SPURIOUS-FREE DYNAMIC RANGE WHEN THE NOISE FLOOR MOVES WITH THE TONES

1. Result and conventions

Two equal tones enter a receiver. Their order-n intermodulation product falls in the wanted channel. If the product is just equal to the input-referred noise floor, the spurious-free dynamic range is

SFDR = ((n−1)/n) (IIPₙ − N), n ≥ 2,

with SFDR in dB, and IIPₙ and N in dBm. For n = 3 the factor is 2/3.

The assumption examined here: N is the same number with the tones on as with the tones off. A noisy local oscillator (LO) breaks it.

Conventions:
• P is the power of each tone, not the sum of the two.
• All powers are referred to the input through the small-signal gain of the wanted channel.
• In equations between powers, P, N and the intercept J are in watts. In dB equations, N and IIPₙ are levels in dBm.
• N is the floor with the tones off, integrated over the channel bandwidth B. F is the floor with the tones on.
• Dynamic range is S = P/F, taken at the tone power where product and floor are equal. In dB it is 10 log₁₀ S.
• A subscript 0 marks the uncorrected result, F = N.

2. Derivation, and where the assumption enters

Step 1: power law. Take a memoryless response y = a₁u + … + aₙuⁿ + … with u the sum of two tones of amplitude A. An order-n product takes one tone factor from each of the n factors of uⁿ. Its amplitude is therefore proportional to Aⁿ, if higher powers of u are dropped. For n = 3 the product at 2f₁ − f₂ has amplitude (3/4)|a₃|A³.

Step 2: intercept. Input-referred, the product has power M proportional to Pⁿ. The intercept J is the power at which the extrapolated law gives M = P. Hence

M = Pⁿ / Jⁿ⁻¹.

Step 3: equality with the floor. Setting M = F gives

Pⁿ = F Jⁿ⁻¹.

With F = N this is solved by one root:

P₀ = N^(1/n) J^((n−1)/n).

This is the first use of the assumption. If F depends on P, the unknown stands on both sides.

Step 4: ratio. Dividing by the floor gives

S₀ = P₀/N = (J/N)^((n−1)/n).

This is the second use: the floor that limits the product is also the reference for the range. Taking 10 log₁₀ gives the stated result.

3. How the tones raise the floor

The LO has a carrier and noise sidebands. Let L(f) be the sideband power per unit bandwidth at offset f on one side, divided by the carrier power. Its unit is 1/Hz, and its level in dBc/Hz is 10 log₁₀(L × 1 Hz).

Mixing is taken as linear in the LO waveform. The LO carrier converts the wanted channel to the intermediate frequency. An LO sideband at offset f converts a tone at offset f to that same frequency. Relative to the wanted conversion, its power gain is L(f) df. The tone thus leaves noise of input-referred power P L(f) df in the channel.

Premises for the sum over the channel:
• The gain ahead of the mixer is the same for tones and wanted channel.
• The image response is suppressed.
• The channel filter is rectangular with width B.
• The tones are free of noise, and they don't change the small-signal gain.
• The LO noise has a stationary complex envelope and is independent of the receiver noise.

At one output frequency the two tones use LO components at different offsets. Stationarity makes these uncorrelated, so their powers add:

F = N + rP,
r = ∫ [L(d₁+ν) + L(d₂+ν)] dν, ν from −B/2 to B/2.

Here d₁ and d₂ are the tone offsets from the channel centre. The number r is the in-channel LO noise per unit tone power.

4. The corrected condition

Insert F into step 3:

Pⁿ = (N + rP) Jⁿ⁻¹.

Divide by P₀ⁿ = N Jⁿ⁻¹ and write x = P/P₀:

xⁿ = 1 + εx, ε = rP₀/N = rS₀.

One parameter is left. It is the LO noise at the uncorrected tone level, divided by the quiet floor.

The condition can be written ε = xⁿ⁻¹ − 1/x. The right side rises steadily for x > 0, from −∞ to +∞, so there is one positive root. At x = 1 the right side is 0, hence x > 1 for ε > 0.

The floor is F = N xⁿ. The dynamic range becomes

S = P/F = S₀ x / xⁿ = S₀ / xⁿ⁻¹.

The allowed tone power goes up by x, and the floor goes up by xⁿ. The range goes down.

5. First correction

Set x = 1 + c ε and keep terms linear in ε:

1 + n c ε = 1 + ε, so c = 1/n.

Then

S ≈ S₀ [1 − ((n−1)/n) ε].

In dB the first correction is

SFDR ≈ ((n−1)/n) [IIPₙ − N − (10/ln 10) rS₀].

The bracket has a direct reading. To first order the floor rises by the factor 1 + ε, which is (10/ln 10) ε in dB. The old formula then holds with the raised floor in place of N.

The reference matters for the sign. Measured against the quiet floor, the ratio P/N = S₀x rises by (10/ln 10) ε/n to first order. That ratio compares the tones with a floor that is absent while they are on.

Next term. Put s = ln x, so that

ε = e^((n−1)s) − e^(−s) = ns + (n(n−2)/2) s² + …

Inverting the series:

s = ε/n − ((n−2)/(2n²)) ε² + …

The loss in dB is (10/ln 10)(n−1)s. The second term divided by the first has size (n−2)ε/(2n). For n = 3 this is ε/6. For n = 2 it vanishes, and the condition has the closed solution x = ε/2 + √(1 + ε²/4).

Sign of the error. The second derivative of ε with respect to s is

(n−1)² e^((n−1)s) − e^(−s),

which is positive for s > 0 and n ≥ 2. The curve ε(s) lies above its tangent ns, so s < ε/n. The first correction therefore overstates the loss for every ε > 0.

6. The receiver

Given: a narrowband CMOS receiver, modelled with channel width B = 200 kHz, noise figure 3 dB and source temperature 290 K.

Assumed for the model:
• IIP₃ = −10 dBm
• tones at offsets Δ = 800 kHz and 2Δ, on the same side of the channel
• LO noise −130 dBc/Hz at offset Δ, falling as L(f) = L₁Δ²/f²

The third-order product 2f₁ − f₂ then sits at the channel centre, since 2Δ − 2Δ = 0.

Quiet floor. N = kTB × 10^(NF/10), with NF the noise figure in dB. This gives -117.96 dBm.

Uncorrected range. (2/3)(IIP₃ − N) = 71.98 dB, reached at a tone level of -45.99 dBm.

LO noise in the channel. The 1/f² law integrates in closed form. With b = B/Δ,

r = L₁B g, g = 1/(1 − b²/4) + 1/(4 − b²/4).

The first part of g belongs to the near tone, the second to the far tone. Here g = 1.27, and r corresponds to -75.96 dB.

Parameter. ε = rS₀ = 0.399. At the uncorrected tone level the LO noise is -121.95 dBm, to be set against the quiet floor above.

First correction. The loss is (10/ln 10)(2/3)ε = 1.16 dB.

Full solution. The root of x³ = 1 + εx is x = 1.132. The loss is 20 log₁₀ x = 1.08 dB, so the range is 70.90 dB. With the second-order term included, the series gives 1.08 dB, within a hundredth of a dB of the full loss.

Budget at the new balance point:
• tone level up by 0.54 dB
• floor up by 1.62 dB
• range down by the difference, which is the loss above

The share of LO noise in the floor follows from F = Nxⁿ:

rP/F = 1 − N/F = 1 − x⁻ⁿ.

Here it is 31.1 %.

7. Dependence on the LO level

Tones, channel and intercept are unchanged. The LO noise at Δ is stepped by a factor of 10, and ε scales with it.

LO noise (dBc/Hz) | ε | first-order loss (dB) | full loss (dB) | range (dB)
−140 | 0.0399 | 0.12 | 0.11 | 71.86
−130 | 0.399 | 1.16 | 1.08 | 70.90
−120 | 3.99 | 11.56 | 6.50 | 65.48

The first-order column grows in proportion to ε. The full loss grows more slowly, as the bound s < ε/n requires. In the last row the two differ by more than 1 dB, so there the full equation is needed.

8. Ceiling on the range

Since rP/F = rS, the share found above also gives

rS = 1 − x⁻ⁿ < 1.

The range stays below 1/r, whatever the intercept. For the middle row the ceiling is 75.96 dB. As J/N grows without bound at fixed r, ε and x grow too, and S tends to 1/r.

The corrected range follows the constant-floor line at low IIP₃, then bends away and levels off towards the ceiling 1/r. The model receiver, at IIP₃ = −10 dBm, lies where the two curves begin to separate. Both are plotted against IIP₃ for n = 3, with the quiet floor N held at -117.96 dBm and the LO noise ratio r at -75.96 dB.

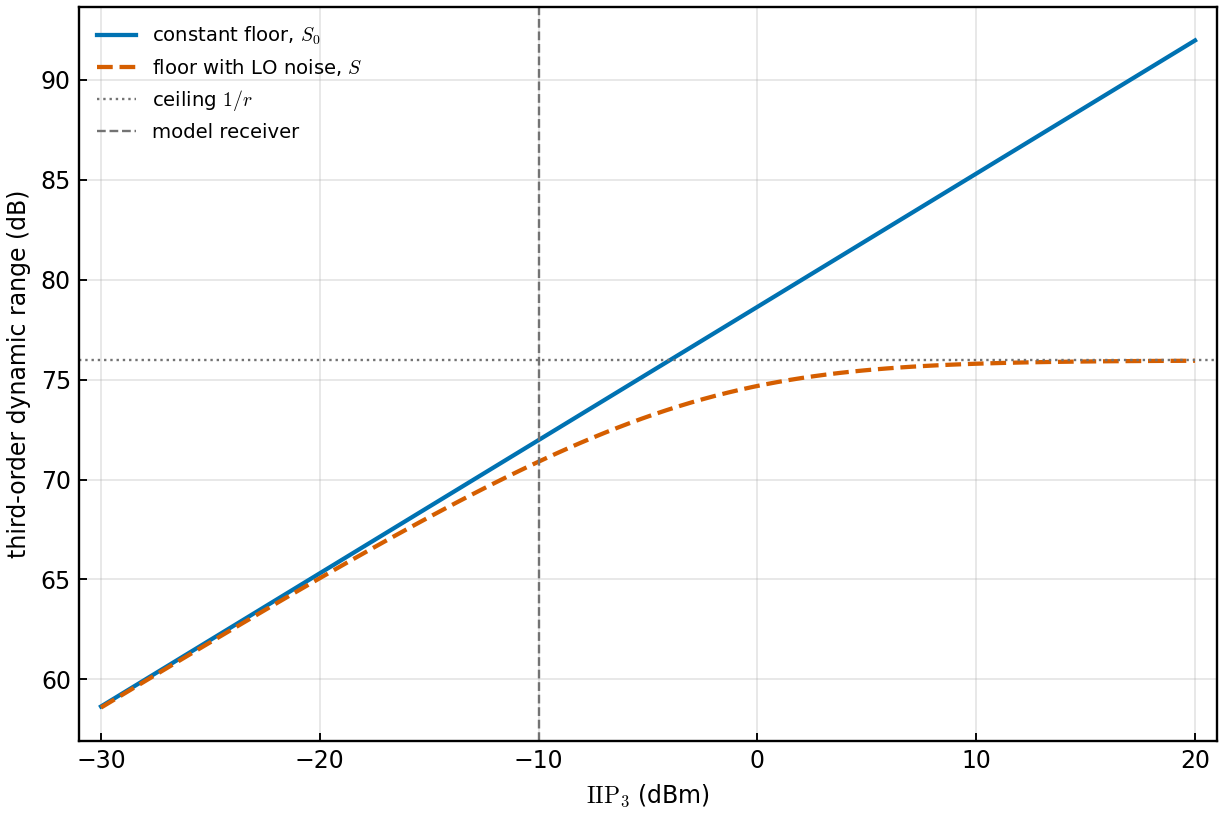

The approach to the ceiling shows in the return on linearity. At fixed r, ε is proportional to S₀, so d ln ε = d ln S₀. From ε = xⁿ⁻¹ − 1/x:

d ln ε / d ln x = [(n−1)xⁿ⁻¹ + 1/x] / [xⁿ⁻¹ − 1/x].

With ln S = ln S₀ − (n−1) ln x this gives

d ln S / d ln S₀ = n / [(n−1)xⁿ + 1].

Multiply by (n−1)/n, the slope of the uncorrected range against IIPₙ:

d SFDR / d IIPₙ = (n−1) / [(n−1)xⁿ + 1].

At x = 1 this returns (n−1)/n. In the receiver above it is 0.512 dB per dB, in place of 2/3. A small reduction of the noise figure has the same return per dB, because S₀ depends on J/N.

For a large step, solve again. Raise IIP₃ by 10 dB with the LO unchanged. The uncorrected range rises by 6.67 dB. The corrected range rises by 3.79 dB, to 74.68 dB.

9. Dependence on bandwidth and tone spacing

Bandwidth. N is proportional to B, and r is proportional to Bg. Since S₀ is proportional to N^(−(n−1)/n),

ε ∝ g B^(1/n).

For n = 3 a narrower channel reduces ε by the cube root of the bandwidth ratio, apart from the change of g. The reason is that quiet floor and LO noise both shrink with B. What is left is the lower tone level at which the product meets the floor.

With a channel of 20 kHz and all else unchanged, ε = 0.183.

Spacing. Double Δ and keep the same 1/f² LO noise. The density at each tone offset falls by 4, and b is halved. Then ε = 0.0989, and the full loss is 0.28 dB. The uncorrected formula contains no spacing; the corrected one does, through r.

10. LO noise for a given loss

The inverse problem needs no root search. Let ℓ = S₀/S be the allowed loss as a power ratio. Then x = ℓ^(1/(n−1)), and

ε = ℓ − ℓ^(−1/(n−1)).

For n = 3 this is ε = ℓ − 1/√ℓ. The LO requirement follows from

r = ε/S₀.

Problem. The receiver of section 6 may lose 0.5 dB of third-order range. Which LO noise at Δ is allowed?

Solution.
• ℓ = 10^(loss/10) = 1.122.
• ε = ℓ − 1/√ℓ = 0.178.
• L₁ = ε/(S₀Bg), which is -133.5 dBc/Hz.

The assumed LO exceeds this by 3.5 dB.

11. Summary of the step

Constant floor: Pⁿ = N Jⁿ⁻¹, S₀ = (J/N)^((n−1)/n).

Floor with LO noise: Pⁿ = (N + rP) Jⁿ⁻¹, S = S₀/xⁿ⁻¹, xⁿ = 1 + rS₀x.

First correction in dB: −(10/ln 10) ((n−1)/n) rS₀.

In the model receiver this is -1.16 dB, and the full equation gives -1.08 dB.